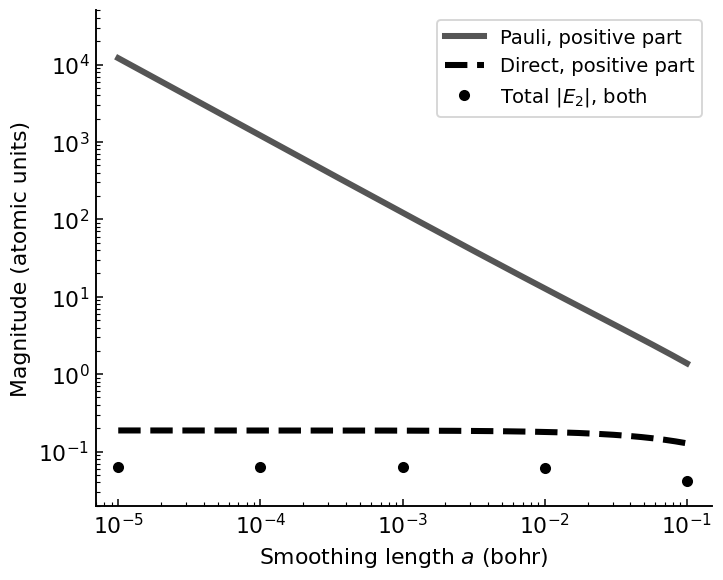

The solid line isn't the energy correction, so its climb to the left doesn't mean that hydrogen's 1s level runs away as the potential approaches that of a point charge. The correction is the row of dots: $|E_2|$, where $E_2/c^4$ is the second relativistic correction from the Dirac equation. $E_2$ is negative. Each line shows only the positive part of one way of splitting it up; the negative part, not drawn, is larger in magnitude by exactly $|E_2|$. On the Pauli side, two huge numbers therefore nearly cancel.

Follow the dots first. Smoothing the potential over a length $a$ (a mathematical device, not a real nuclear shape) hardly matters up to $10^{-2}$ bohr. At $10^{-1}$ bohr it removes about a third of the correction.

Now compare heights at the left edge. The solid line stands more than five decades above the dot. An error of one part in $10^5$ in that part alone is about $0.1$, which is more than the whole of $E_2$. At $a=10^{-2}$ bohr the same relative error is only about $10^{-4}$, well under 1% of the dot.

The dashed line stays about three times as high as the dots across the whole range. With the direct split, you can therefore shrink $a$ without paying for it in lost digits.